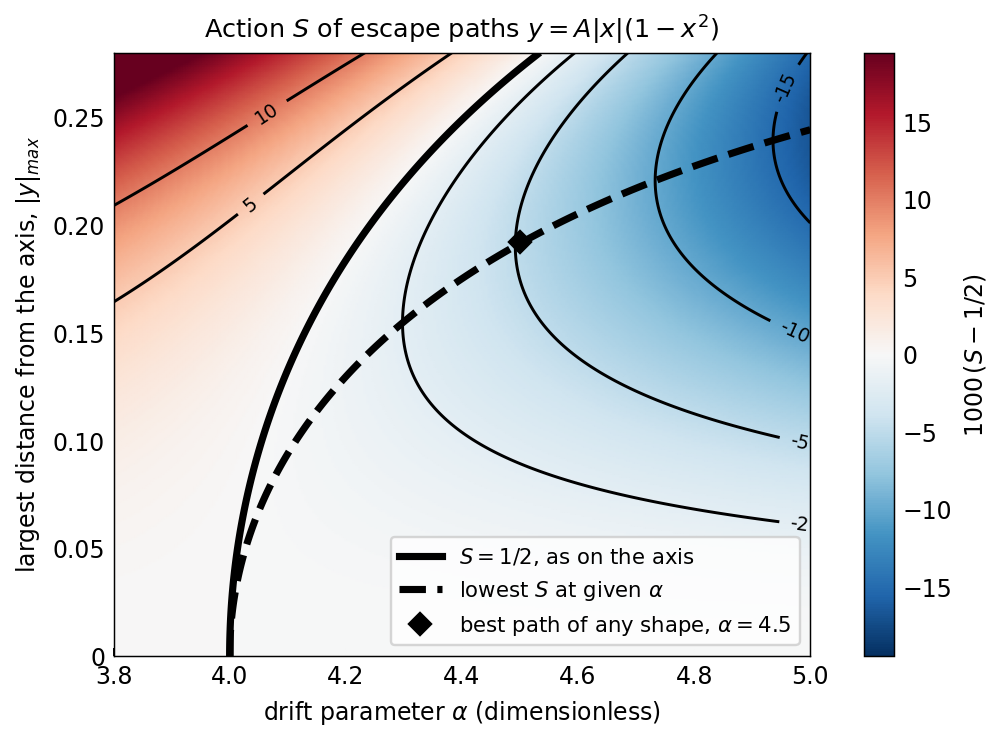

Weak noise of strength $\varepsilon$ drives a particle from the stable point $(-1,0)$ to the line $x=0$, against the drift $(x-x^3-\alpha xy^2,\,-(1+x^2)y)$. The mean escape time grows as $e^{S_{\min}/\varepsilon}$, where $S_{\min}$ is the least action. The map gives $S$ for one family of bowed paths; the straight path, $y=0$, costs $1/2$ at every $\alpha$.

**1. At $\alpha=4.2$, how far can a path bow before it loses its advantage?**

Go straight up from the bottom edge. $S$ falls as far as the dashed curve, then climbs back to $1/2$ at the solid one. Divide the two heights: the ratio is about 1.4. Near threshold $S-\tfrac12\simeq-aA^2+bA^4$, which vanishes at twice the $A^2$ of its minimum, hence $\sqrt2$ in height.

**2. Why does the dashed curve meet each blue contour at its leftmost point?**

There the contour runs vertically, so a small change of bow leaves $S$ unchanged: the condition for a minimum. The leftmost point therefore marks the smallest $\alpha$ at which this family offers that saving.

**3. For $\varepsilon=0.002$, which $\alpha$ makes escape ten times faster than the straight path suggests?**

Prefactors aside, the saving must be $\varepsilon\ln10\approx0.0046$, or $-4.6$ on the colour scale. That lies just left of the tip of the $-5$ contour, slightly below $\alpha=4.5$. The diamond, from a minimisation over shape as well, sits almost on the dashed curve, which supports using this family here.

**4. Could one detect the bowing at $\alpha=4.1$ through the escape time?**

No contour reaches that far, so extrapolate. The minimum in answer 1 is $-a^2/4b$, with $a\propto\alpha-4$, so the saving grows as $(\alpha-4)^2$. The $-2$ contour has its tip three times as far from threshold, giving about $0.002/9\approx0.00022$. Even a factor $e$ in the escape time then needs $\varepsilon\approx0.00022$, where the time itself scales as $e^{0.5/0.00022}$, roughly $e^{2300}$. Nobody could wait for it.